Log-normal pore spread from Guinier and Porod radii: a wrong attempt and its correction

Problem

A model film of templated silica contains spherical pores with sharp walls in a uniform matrix. The pores are taken as dilute and uncorrelated, so that their intensities add, and the scattering is treated in the first Born approximation. Counted by number, the radii R are log-normal with median R₀. The standard deviation of ln(R/R₀) is s, that of log₁₀(R/R₀) is w, and ⟨…⟩ denotes the number average.

The Guinier sphere radius R_G is defined by the intensity at small scattering vector q,

ln[I(q)/I(0)] = −q²R_G²/5 + O(q⁴).

The Porod radius is R_P = 3φ/(S/V), where φ is the porosity and S/V the pore surface per unit film volume.

The readings R_G = 3.2175 nm and R_P = 3.0759 nm are generated from an assumed median of 3 nm and an assumed width s = 0.1. From the two readings, find R₀, w and the limits R₀·10^(−w) and R₀·10^(+w), which enclose 68.3% of the pores.

Wrong attempt (its width and limits are incorrect)

The two radii are ratios of moments:

(A1) R_G² = ⟨R⁸⟩/⟨R⁶⟩ and R_P = ⟨R³⟩/⟨R²⟩.

The attempt inserts the log-width w into the log-normal moment formula:

(A2) ⟨Rⁿ⟩ = R₀ⁿ exp(n²w²/2).

It follows that

(A3) R_G = R₀ exp(7w²) and R_P = R₀ exp(5w²/2),

(A4) w² = (2/9) ln(R_G/R_P).

With ln(R_G/R_P) = 0.0450, this gives w = 0.100 and R₀ = R_P exp(−5w²/2) = 3 nm.

Wrong answer: w = 0.100, with limits of 2.38 nm and 3.78 nm.

The symptom

The distribution just found must reproduce the readings. Substitution into (A3) cannot test this, because it reverses the same algebra. Instead, use the definition of w: R = R₀·10^(wz), where z is a standard normal variable. Then

⟨Rⁿ⟩ = R₀ⁿ (2π)^(−1/2) ∫ 10^(nwz) exp(−z²/2) dz,

with the integral over all real z. Numerical integration with w = 0.100, followed by (A1), gives

R_G = 4.35 nm instead of 3.22 nm,

R_P = 3.43 nm instead of 3.08 nm.

Both radii are too large. Moreover, ln(R_G/R_P) comes back as 0.239 instead of 0.0450. The quotient of these two logarithms is 5.30, which equals (ln 10)² and points to a mixed base.

The faulty line

The fault is in (A2). Since 10^(wz) = exp(wz ln 10), the width that belongs in an exponential of base e is

s = w ln 10.

Line (A2) puts the base-ten width where s belongs and so drops a factor (ln 10)² from the exponent. Lines (A3) and (A4) inherit the fault; line (A1) is correct.

Mended derivation

Step 1. A sphere of volume v = 4πR³/3 scatters with amplitude Δρ v F(qR), where Δρ is the contrast in scattering-length density and

F(x) = 3(sin x − x cos x)/x³ = 1 − x²/10 + O(x⁴).

Hence F² = 1 − x²/5 + O(x⁴). With N pores per unit volume, the intensity per unit volume is I(q) = N Δρ² ⟨v²F²⟩, so

I(q)/I(0) = 1 − (q²/5)⟨R⁸⟩/⟨R⁶⟩ + O(q⁴).

Taking the logarithm gives R_G² = ⟨R⁸⟩/⟨R⁶⟩.

Step 2. The porosity is φ = (4π/3)N⟨R³⟩ and the specific surface is S/V = 4πN⟨R²⟩. Therefore R_P = ⟨R³⟩/⟨R²⟩.

Step 3. Write R = R₀ exp(sz). Completing the square, nsz − z²/2 = n²s²/2 − (z − ns)²/2, turns the Gaussian average into

⟨Rⁿ⟩ = R₀ⁿ exp(n²s²/2).

Step 4. Since (8² − 6²)/2 = 14 and (3² − 2²)/2 = 5/2,

R_G = R₀ exp(7s²) and R_P = R₀ exp(5s²/2).

Step 5. The quotient R_G/R_P = exp(9s²/2) no longer contains R₀. For dilute spheres with log-normal radii, therefore,

s² = (2/9) ln(R_G/R_P),

w = s/ln 10,

R₀ = R_P exp(−5s²/2) = R_P (R_P/R_G)^(5/9).

Correct answer: s = 0.100, w = 0.0434 and R₀ = 3 nm, with limits of 2.71 nm and 3.32 nm. With this w, the integral used to expose the symptom returns both readings.

Size of the error

The attempt computes s and reports it as w. Its width is thus too large by the factor ln 10 = 2.303, or by 130%, whatever the positive value of s. In this film it describes a distribution of natural-log width 0.230 instead of 0.100.

By Step 3, the standard deviation of R divided by its mean is √(exp(s²) − 1). The wrong distribution has a relative spread of 23.3%, against the correct 10.0%.

The wrong limits lie at z = ±ln 10 of the true distribution. They enclose a fraction erf(ln 10/√2) = 97.9% of the pores instead of the required 68.3%.

The median is unaffected: eliminating w from (A3) gives the same R₀ = R_P (R_P/R_G)^(5/9) as Step 5. A correct median is therefore no evidence that the width is correct.

The plot below shows the number distribution of the radii for the correct width w = 0.0434 and for the wrong width w = 0.100, with the limits R₀·10^(±w) of each marked by vertical lines. Both curves have the median R₀ = 3 nm, but the wrong one is lower and broader, with a long tail toward large radii. Its limits take in 97.9% of the area under the correct curve, whereas the correct limits take in 68.3%.

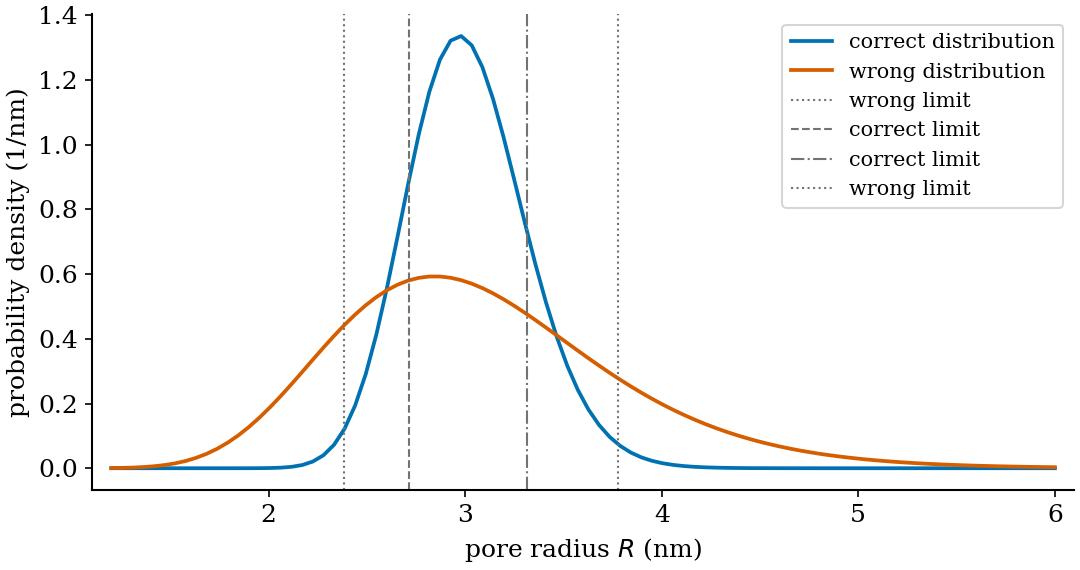

